## The Hamiltonian and the claim

**Student:** A light hole in a strained layer has masses set by $\gamma_1$ and $\gamma_2$. Why should the split-off band, which lies below it, change them?

**Lecturer:** Because strain mixes the two bands at the zone centre, and the mixed state has a different orbital shape. Let $z$ be the growth axis [001] and $x,y$ the other cube axes. Take biaxial strain, $\varepsilon_{xx}=\varepsilon_{yy}$, without shear. I use electron energies, so hole masses are positive when the bands bend down:

$$E(\mathbf k)=E(0)-\frac{\hbar^2k_z^2}{2m_z}-\frac{\hbar^2k_\parallel^2}{2m_\parallel},\qquad k_\parallel^2=k_x^2+k_y^2 .$$

Each mass is read off with $\mathbf k$ along $z$ or in the plane. With $\Delta_0>0$ the unstrained spin-orbit splitting and $b$ the uniaxial deformation potential, the claim is

$$\frac{m_0}{m_z}=\gamma_1+2f\gamma_2,\qquad \frac{m_0}{m_\parallel}=\gamma_1-f\gamma_2,$$

$$f=\frac12+\frac{9Q+\Delta_0}{2S},\qquad S=\sqrt{\Delta_0^2+2Q\Delta_0+9Q^2},\qquad Q=b(\varepsilon_{zz}-\varepsilon_{xx}).$$

**Student:** Which Hamiltonian is that a property of?

**Lecturer:** Of three orbitals $X,Y,Z$ with spin. Let $\mathbf L$ be the angular momentum with $L=1$, in units of $\hbar$, and $\boldsymbol\sigma$ the Pauli matrices. Define $T=2-3L_z^2$, which equals $2$ on $Z$ and $-1$ on $X$ and $Y$. At $\mathbf k=0$,

$$H_0=Q\,T+\frac{\Delta_0}{3}\left(\mathbf L\cdot\boldsymbol\sigma-1\right).$$

The hydrostatic shift is absorbed in the zero of energy. Without strain, $\mathbf L\cdot\boldsymbol\sigma$ is $1$ for $J=3/2$ and $-2$ for $J=1/2$, so the levels are $0$ and $-\Delta_0$.

For the kinetic part write $\kappa=\hbar^2/2m_0$. Orbital $i$ has the diagonal element

$$-\kappa\left[(\gamma_1+4\gamma_2)k_i^2+(\gamma_1-2\gamma_2)(k^2-k_i^2)\right],$$

and orbitals $i\neq j$ are coupled by $-6\kappa\gamma_3k_ik_j$. For $\mathbf k$ along $z$ or in the plane this can be regrouped as

$$H_k=-\kappa\gamma_1k^2+q_kT+W,\qquad q_k=\kappa\gamma_2\left(k_\parallel^2-2k_z^2\right),$$

$$W=-3\kappa\gamma_2(k_x^2-k_y^2)\left(|X\rangle\langle X|-|Y\rangle\langle Y|\right)-6\kappa\gamma_3k_xk_y\left(|X\rangle\langle Y|+|Y\rangle\langle X|\right).$$

**Student:** And which state do you call the light hole once everything is mixed?

**Lecturer:** Both $T$ and $\mathbf L\cdot\boldsymbol\sigma$ conserve $m_J$, the $z$ component of $\mathbf J$. The states with $m_J=\pm3/2$ are the heavy holes, with energy $-Q$. For each of $m_J=\pm1/2$ there are two states. The upper one is the light hole, and it joins the $J=3/2$ edge as $Q\to0$.

## First derivation: orbital weights

**Student:** Then show me the mixed state itself.

**Lecturer:** For $m_J=+1/2$ use the basis $|Z\uparrow\rangle$ and $|{+1}\downarrow\rangle$, where $+1$ is the eigenvalue of $L_z$. The diagonal elements of $\mathbf L\cdot\boldsymbol\sigma$ are $0$ and $-1$. The raising and lowering parts couple the two states with $\sqrt2$. Hence

$$H_0=\begin{pmatrix}2Q-\frac{\Delta_0}{3}&\frac{\sqrt2\,\Delta_0}{3}\\[2pt] \frac{\sqrt2\,\Delta_0}{3}&-Q-\frac{2\Delta_0}{3}\end{pmatrix}.$$

Half the difference of the diagonal elements is $d=\frac12(3Q+\Delta_0/3)$, and the coupling is $g=\sqrt2\,\Delta_0/3$. The levels lie at $\frac12(Q-\Delta_0)\pm s$ with

$$s=\sqrt{d^2+g^2}=\tfrac12\sqrt{9Q^2+2Q\Delta_0+\Delta_0^2}=\tfrac12S .$$

**Student:** That gives energies. A mass needs the eigenvector.

**Lecturer:** Let the upper eigenvector have components $c_0$ on $|Z\uparrow\rangle$ and $c_1$ on $|{+1}\downarrow\rangle$. Its first row reads $(d-s)c_0+gc_1=0$. Since $g^2=(s-d)(s+d)$,

$$\frac{c_0^2}{c_1^2}=\frac{g^2}{(s-d)^2}=\frac{s+d}{s-d}.$$

Normalisation gives the $Z$ weight

$$w=c_0^2=\frac12\left(1+\frac ds\right)=\frac12\left(1+\frac{3Q+\Delta_0/3}{S}\right).$$

The state with $m_J=-1/2$ is its time-reversed partner and has the same weight.

**Student:** In-plane motion couples light holes to heavy holes through $W$. You can't just average masses over orbitals.

**Lecturer:** At order $k^2$ I can, provided $Q\neq0$. The operator $W$ connects $L_z=+1$ with $L_z=-1$ and leaves spin alone, so it changes $m_J$ by $\pm2$. It therefore has no diagonal element in the light-hole state and none between the two light-hole partners. Its coupling to heavy holes enters in second order, as $k^4$ divided by the gap.

**Student:** And if that gap closes?

**Lecturer:** Put the heavy-hole energy $-Q$ into the secular determinant of the two-state matrix:

$$\left(3Q-\frac{\Delta_0}{3}\right)\left(-\frac{2\Delta_0}{3}\right)-\frac{2\Delta_0^2}{9}=-2Q\Delta_0 .$$

This is nonzero for $Q\neq0$, so the heavy-hole level coincides with neither mixed level. The gap between the mixed levels is $S$, and $S^2=(\Delta_0+Q)^2+8Q^2>0$. So the $k^2$ energy is the expectation value of $-\kappa\gamma_1k^2+q_kT$.

Along $z$, the $Z$ orbital contributes $\gamma_1+4\gamma_2$ and the $L_z=\pm1$ orbitals contribute $\gamma_1-2\gamma_2$:

$$\frac{m_0}{m_z}=w(\gamma_1+4\gamma_2)+(1-w)(\gamma_1-2\gamma_2)=\gamma_1+2(3w-1)\gamma_2 .$$

In the plane, the contributions are $\gamma_1-2\gamma_2$ and $\gamma_1+\gamma_2$:

$$\frac{m_0}{m_\parallel}=w(\gamma_1-2\gamma_2)+(1-w)(\gamma_1+\gamma_2)=\gamma_1-(3w-1)\gamma_2 .$$

Both contain the same factor,

$$3w-1=\frac12+\frac{9Q+\Delta_0}{2S}=f .$$

## Second derivation: the secular equation

**Student:** A slip in the eigenvector would spoil both masses at once. Can you get $f$ without one?

**Lecturer:** Yes, from the determinant, in the basis of definite $J$. First I need $T$ between the states $J=3/2$ and $J=1/2$ with $m_J=+1/2$. Three facts fix it.

1. In this two-dimensional space $T$ has eigenvalues $2$ and $-1$, so its trace is $1$ and its determinant is $-2$.
2. Since $\mathbf L^2=2$, we have $T=\mathbf L^2-3L_z^2$, a component of a rank-2 tensor. By the Wigner–Eckart theorem its diagonal element for $J=1/2$ vanishes.
3. The trace then makes the $J=3/2$ element $1$, and the determinant makes the squared coupling $2$.

A choice of phase makes the coupling $\sqrt2$. The same argument holds for $m_J=-1/2$.

**Student:** So where does $k$ enter?

**Lecturer:** Through the coefficient of $T$. Set $q=Q+q_k$ and $\bar E=E+\kappa\gamma_1k^2$. For $\mathbf k$ along $z$, $W=0$, and the secular equation is

$$F(\bar E,q)=\det\begin{pmatrix}q-\bar E&\sqrt2\,q\\ \sqrt2\,q&-\Delta_0-\bar E\end{pmatrix}=(\bar E-q)(\bar E+\Delta_0)-2q^2=0 .$$

**Student:** That covers growth-direction motion. In the plane you have to put the heavy hole back.

**Lecturer:** Then the closed set is the heavy hole with $m_J=+3/2$ and the two states with $m_J=-1/2$. The couplings to the heavy hole come from $W$ and are of order $k^2$. In the determinant they appear in products of two, so

$$(-q-\bar E)\,F(\bar E,q)+O(k^4)=0 .$$

Near the light-hole root the first factor stays away from zero, because $F(-Q,Q)=-2Q\Delta_0\neq0$. Therefore $F=O(k^4)$, and the $k^2$ term of the root follows from $F=0$ in this direction too. The set with opposite signs of $m_J$ gives the same equation.

Now differentiate $F=0$ with respect to $q$ along the root:

$$\left(\frac{d\bar E}{dq}-1\right)(\bar E+\Delta_0)+(\bar E-q)\frac{d\bar E}{dq}=4q,$$

$$\frac{d\bar E}{dq}=\frac{\bar E+\Delta_0+4q}{2\bar E+\Delta_0-q}.$$

At $k=0$ we have $q=Q$, and the upper root is $\bar E=\frac12(Q-\Delta_0+S)$. The denominator becomes $S$ and the numerator becomes $\frac12(9Q+\Delta_0+S)$. Thus

$$\frac{d\bar E}{dq}=\frac12+\frac{9Q+\Delta_0}{2S}=f .$$

To order $k^2$,

$$E(\mathbf k)-E(0)=f q_k-\kappa\gamma_1k^2=-\kappa\left[(\gamma_1+2f\gamma_2)k_z^2+(\gamma_1-f\gamma_2)k_\parallel^2\right],$$

where one of $k_z$ and $k_\parallel$ is zero. These are the masses found from the orbital weights.

## Limits and the change of sign

**Student:** The formula lets $f$ turn negative. Then the term with $\gamma_2$ has the wrong sign for a light hole.

**Lecturer:** Since $f=3w-1$, it turns negative when the $Z$ weight $w$ falls below $1/3$. The slope is

$$\frac{df}{dQ}=\frac{4\Delta_0^2}{S^3}>0,$$

so $f$ rises steadily with $Q$. Its limits are:

- $f\to1$ for $|Q|/\Delta_0\to0$, with first correction $4Q/\Delta_0$. Here $k\to0$ is taken first, at nonzero $Q$.
- $f\to2$ for $Q/\Delta_0\to+\infty$. The weight $w$ tends to $1$, and the state is purely $Z$.
- $f\to-1$ for $Q/\Delta_0\to-\infty$. The weight $w$ tends to $0$, and the state is purely $L_z=\pm1$.

With $b<0$, in-plane tension with $\varepsilon_{zz}<\varepsilon_{xx}$ means $Q>0$, and compression with $\varepsilon_{zz}>\varepsilon_{xx}$ means $Q<0$.

**Student:** At strong compression you get $m_0/m_z=\gamma_1-2\gamma_2$ and $m_0/m_\parallel=\gamma_1+\gamma_2$. Those belong to the heavy hole!

**Lecturer:** They do, and the orbital content explains it. The heavy hole is purely $L_z=\pm1$, and in this limit the light hole is too. The two differ in how spin is aligned with $L_z$, and $H_k$ does not act on spin.

**Student:** Where does the anisotropy change sign?

**Lecturer:** At $f=0$, which requires $9Q+\Delta_0=-S$. Squaring gives $72Q^2+16Q\Delta_0=0$. The root $Q=0$ fails the sign condition, which leaves

$$Q=-\frac{2\Delta_0}{9}.$$

There $w=1/3$, and both masses equal $m_0/\gamma_1$. For $\gamma_2>0$ and stronger compression, the light hole is heavier along $z$ than in the plane.

## A compressive silicon–germanium layer

**Student:** Does a layer on Si(001) get that far?

**Lecturer:** Take a model layer with germanium fraction 0.3. All its material parameters are assumed: $\gamma_1$ = 6, $\gamma_2$ = 1, $\gamma_3$ = 2, $\Delta_0$ = 0.12 eV, $b$ = −2.4 eV, $\varepsilon_{xx}$ = −0.012 and $\varepsilon_{zz}$ = 0.009. They give $Q$ = −50.4 meV, while the change of sign lies at −26.7 meV. The model layer is past it, with $Z$ weight $w$ = 0.150.

| Treatment | $f$ | $m_z/m_0$ | $m_\parallel/m_0$ |
|---|---|---|---|
| Split-off band removed, $\Delta_0\to\infty$ | 1 | 0.125 | 0.200 |
| Split-off band included | −0.551 | 0.204 | 0.153 |

Mixing makes the light hole heavier along the growth axis and lighter in the plane, and it reverses the order of the two masses.

As compression grows, from right to left, the two light-hole masses approach each other, cross at $Q$ = −26.7 meV and separate again in reverse order, with the model layer beyond the crossing. The curves show $m_z/m_0$ and $m_\parallel/m_0$ from the formulas with the split-off band included, against $Q$, with $\gamma_1$ = 6, $\gamma_2$ = 1 and $\Delta_0$ = 0.12 eV held fixed; their values at the right edge are the limits for $Q\to0$.

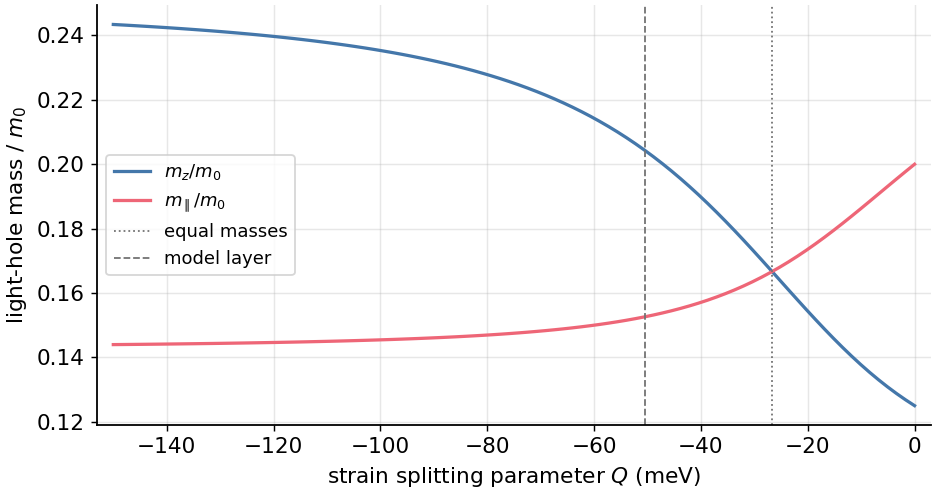

**Student:** I'd trust that more if nobody had dropped $W$.

**Lecturer:** Then diagonalise the full six-state matrix, with $W$ kept, at $\hbar^2k^2/2m_0$ = 0.0001 meV. Dividing $\hbar^2k^2/2m_0$ by the energy drop gives $m_z/m_0$ = 0.204 along [001]. In the plane it gives $m_\parallel/m_0$ = 0.153 along [100] and 0.153 along [110]. These agree with the formulas to within one part in ten thousand.

## What each route assumes

**Student:** Both routes start from the same Hamiltonian. What does their agreement prove?

**Lecturer:** It checks the algebra from the Hamiltonian to the masses, and leaves the Hamiltonian as a premise. The shared assumptions are:

- Biaxial (001) strain without shear enters through $Q$ and a uniform shift, and leaves $\gamma_1,\gamma_2,\gamma_3$ and $\Delta_0$ unchanged.
- One set of $\gamma$ parameters serves all three orbitals, and the spin-orbit term is independent of $\mathbf k$.
- The alloy is treated as a uniform crystal with inversion symmetry, so no terms linear in $\mathbf k$ occur.
- $\Delta_0>0$ and $Q\neq0$, and the masses are the $k^2$ coefficients at the zone centre.

**Student:** And separately?

**Lecturer:** The orbital route uses the explicit matrix elements of $\mathbf L\cdot\boldsymbol\sigma$, a normalised eigenvector and first-order perturbation theory. It needs nonzero gaps to the states that $H_k$ couples in.

The secular route uses no eigenvector. It takes the spin-orbit energies of the two $J$ levels, the rank-2 selection rule, and the trace and determinant of $T$. It needs the light-hole root of $F$ to be simple, which holds because $\partial F/\partial\bar E=S>0$ there, and the heavy-hole factor to be nonzero at that root.